## From the mouth to the front

A sacrificial SiGe layer lies between two silicon sheets. Etchant enters at the exposed edge, crosses the slit left by the SiGe already removed, and reacts at the remaining SiGe. The coordinate $x$ runs inward from the mouth, and the planar front stands at $x=y(t)$, with $y(0)=0$.

The model has these premises:

- The etchant concentration at the mouth is held at $c_0$.
- Transport in the slit is one-dimensional diffusion with constant diffusivity $D$.
- The front consumes etchant at the flux $k\,c(y)$, where $k$ is a velocity.
- Removing unit volume of SiGe uses $N$ etchant molecules.
- The slit walls consume no etchant. A later section lifts this premise.
- The ratio $c_0/N$ is small, so the concentration profile is quasi-steady. The correction is derived below.

A quasi-steady profile without wall loss is a straight line. Equality of the diffusive and reactive fluxes gives

$$D\,\frac{c_0-c(y)}{y}=k\,c(y)\quad\Rightarrow\quad c(y)=\frac{c_0}{1+ky/D}.$$

The front moves at

$$\frac{dy}{dt}=\frac{k\,c(y)}{N}=\frac{c_0}{N}\,\frac{1}{1/k+y/D}.$$

Separating the variables and integrating from $y=0$ gives the linear-parabolic law:

$$\boxed{\frac{y^2}{2D}+\frac{y}{k}=S,\qquad S=\frac{c_0t}{N}}$$

The quantity $S$ has the dimension of time divided by nothing else: it is the exposure time weighted by $c_0/N$. The linear term is the cost of reaction, and the quadratic term is the cost of transport.

## Dimensional analysis

Count molecules as a base dimension beside length and time. The six quantities $y,t,D,k,c_0,N$ then form three independent groups:

$$\eta=\frac{ky}{D},\qquad \theta=\frac{k^2c_0t}{DN},\qquad \varepsilon=\frac{c_0}{N}.$$

The natural length and time are

$$\ell=\frac{D}{k},\qquad \tau=\frac{DN}{k^2c_0}.$$

With $C=c/c_0$ and $\xi=x/\ell$, the diffusion equation becomes $\varepsilon\,\partial_\theta C=\partial_\xi^2C$. The storage term therefore drops out as $\varepsilon\to0$, and one curve remains:

$$\eta+\frac{\eta^2}{2}=\theta,\qquad \eta=\sqrt{1+2\theta}-1.$$

Two slits with different $D$, $k$, $c_0$ and $N$ follow the same curve when depth is measured in $\ell$ and time in $\tau$.

## Small and large parameters

For small $\theta$, expansion of the square root gives $\eta=\theta-\theta^2/2+\dots$. In dimensional form,

$$y=kS-\frac{k^3S^2}{2D}+\dots\qquad\text{(reaction-limited)}.$$

The front starts at constant speed, and the first correction slows it because the concentration at the front falls.

For large $\theta$, the expansion is $\eta=\sqrt{2\theta}-1+1/(2\sqrt{2\theta})+\dots$, so

$$y=\sqrt{2DS}-\frac{D}{k}+\frac{D^2}{2k^2\sqrt{2DS}}+\dots\qquad\text{(transport-limited)}.$$

The leading correction is a constant offset $-\ell$. Finite reaction velocity thus shifts the parabolic curve by a fixed depth.

Since $\theta=k^2S/D$, each parameter selects its regime as follows, with the others fixed and $\varepsilon$ kept small.

| Parameter | Small value | Large value |
|---|---|---|
| $k$ | $kS-k^3S^2/(2D)$ | $\sqrt{2DS}-D/k$ |
| $D$ | $\sqrt{2DS}-D/k$ | $kS-k^3S^2/(2D)$ |
| $t$ or $c_0$ | $kS-k^3S^2/(2D)$ | $\sqrt{2DS}-D/k$ |
| $N$ | $\sqrt{2DS}-D/k$ | $kS-k^3S^2/(2D)$ |

For a required depth $L$, the release time is

$$t_L=\frac{N}{c_0}\left(\frac Lk+\frac{L^2}{2D}\right).$$

At small $L$ it is $NL/(kc_0)$ times $1+kL/(2D)$. At large $L$ it is $NL^2/(2Dc_0)$ times $1+2D/(kL)$. Both factors follow from the full law without truncation.

## Where the crossovers lie

The passage between regimes is gradual, and different criteria mark different points on it.

1. **Half concentration at the front.** The condition $c(y)=c_0/2$ gives $\eta=1$ and $\theta=3/2$.
2. **Intersection of the asymptotes.** Setting $kS=\sqrt{2DS}$ gives $\theta=2$. The full law then gives $\eta=\sqrt5-1$.
3. **Equal time contributions.** Setting $y/k=y^2/(2D)$ gives $\eta=2$ and $\theta=4$.

The local time exponent expresses the same passage:

$$p=\frac{d\ln y}{d\ln t}=\frac{1+\eta/2}{1+\eta}.$$

It falls from 1 at small $\eta$ towards $1/2$ at large $\eta$. At the first crossover, $\eta=1$, it equals $3/4$.

The full law bends gradually from the reaction asymptote to the transport asymptote and stays below both, with the widest relative gap where they meet, at $\theta=2$. The plot shows the scaled depth $\eta$ against the scaled time $\theta$ on logarithmic axes, for a quasi-steady profile without wall loss.

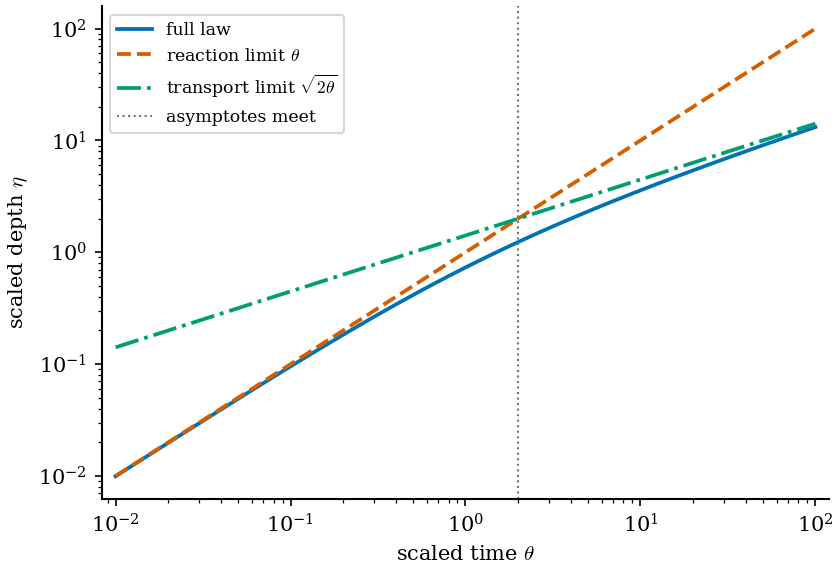

## The correction for etchant stored in the slit

The size of the quasi-steady error can be derived in the limit $k\to\infty$, where $c(y)=0$. Write the front as $y=2\lambda\sqrt{Dt}$. The diffusion equation and both boundary values are satisfied by

$$c=c_0\left[1-\frac{\operatorname{erf}\!\left(x/(2\sqrt{Dt})\right)}{\operatorname{erf}\lambda}\right].$$

The front balance $-D\,\partial_xc=N\,dy/dt$ fixes $\lambda$:

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$

For small $\lambda$ the left side is $2\lambda^2+4\lambda^4/3+\dots$. Inverting this series gives

$$y^2=4\lambda^2Dt=2D\varepsilon t\left(1-\frac{\varepsilon}{3}+\dots\right).$$

Storage therefore lengthens the transport-limited time to a given depth by the leading fraction $\varepsilon/3$.

## The limit set by wall consumption

Now let each of the two slit walls consume etchant at the flux $k_wc$. The walls do not recede, the slit height $h$ is constant, and the concentration is uniform across the height. The balance on a slice of slit is

$$Dh\,\frac{d^2c}{dx^2}=2k_wc,\qquad m^2=\frac{2k_w}{Dh}.$$

With $c(0)=c_0$ and $-Dc'(y)=kc(y)$, the front concentration is

$$c(y)=\frac{c_0}{\cosh my+\dfrac{k}{Dm}\sinh my}.$$

Inserting this in $dy/dt=kc(y)/N$ and integrating gives

$$\frac{\sinh my}{km}+\frac{\cosh my-1}{Dm^2}=S.$$

**Weak wall loss, $my\ll1$.** Expansion returns the linear-parabolic law with its leading correction:

$$S=\frac yk\left(1+\frac{m^2y^2}{6}\right)+\frac{y^2}{2D}\left(1+\frac{m^2y^2}{12}\right)+\dots$$

Small $k_w$ and, at fixed $D$, large $h$ lead to this regime.

**Strong wall loss, $my\gg1$.** Define

$$X=\frac{2k(1+Dm^2S)}{k+Dm},\qquad r=\frac{k-Dm}{k+Dm}.$$

The full wall law is equivalent to $e^{my}+re^{-my}=X$. For large $X$ it gives

$$y=\frac1m\left(\ln X-\frac{r}{X^2}+\dots\right).$$

The depth now grows logarithmically with time, so the time needed grows exponentially with depth. Large $k_w$ and, at fixed $D$, small $h$ lead to this regime.

The wall crossover lies at $y=1/m=\sqrt{Dh/(2k_w)}$. A parabolic window $D/k\ll y\ll1/m$ requires $Dm\ll k$, or equivalently $2k_wD\ll hk^2$. Since $m$ depends on $D$, the earlier table for small $D$ applies at $k_w=0$.

## Numbers for a micrometre-wide test sheet

Consider a long model sheet of width $W=$ 1000 nm, open to etchant vapour along both long edges. Two equal fronts advance inward and meet at $L=W/2=$ 500 nm. The mouth concentration is set to 10¹⁴ cm⁻³ and the slit height to 10 nm.

The other parameters are assumed: $D=$ 0.02 cm²/s, $k=$ 40 m/s and $N=$ 2 × 10²³ cm⁻³. The results below belong to this model.

The natural scales are $\ell=$ 50 nm and $\tau=$ 2.50 s. At the centre of the sheet $\eta=$ 10, so the final part of the release is transport-limited. The concentration at the front has then fallen to 9.09 % of its mouth value, and the local time exponent is 0.545.

The release time has two parts:

- reaction: $NL/(kc_0)=$ 25 s
- transport: $NL^2/(2Dc_0)=$ 125 s

Their sum is $t_L=$ 150 s, of which transport supplies 83.3 %.

The crossovers occur at these points:

| Criterion | Depth (nm) | Time (s) |
|---|---|---|
| Half concentration at the front | 50 | 3.75 |
| Intersection of the asymptotes | 61.8 | 5 |
| Equal time contributions | 100 | 10 |

The transport expansion can be tested at $t_L$, where the full law gives $y=L$. Its first term alone gives 547.7 nm. Including the offset $-\ell$ gives 497.7 nm, and the third term brings the depth to 500.0 nm.

Changing one parameter at a time shows which one controls the release:

| Change | Release time (s) | Ratio to $t_L$ |
|---|---|---|
| $k$ doubled | 138 | 0.917 |
| $D$ doubled | 87.5 | 0.583 |
| $c_0$ doubled | 75 | 0.500 |
| $W$ doubled | 550 | 3.67 |

Doubling $D$ saves more time than doubling $k$, as the larger transport part requires. Doubling the width multiplies the time by a factor between 2, the reaction limit, and 4, the transport limit.

Two checks address the premises. First, the storage correction in the limit $k\to\infty$ is the fraction $\varepsilon/3=$ 1.67 × 10⁻¹⁰. Second, an assumed wall velocity $k_w=$ 0.004 m/s gives a wall crossover at $1/m=$ 1580 nm and $mL=$ 0.316. The leading wall correction adds 1.46 s, or 0.972 % of $t_L$; the full wall law adds 1.46 s.

For this model sheet, the compact design rule is therefore

$$t_L=\frac{NL^2}{2Dc_0}\left(1+\frac{2D}{kL}\right),\qquad L=\frac W2,$$

with the parabolic time as the leading part and the finite reaction velocity as its correction.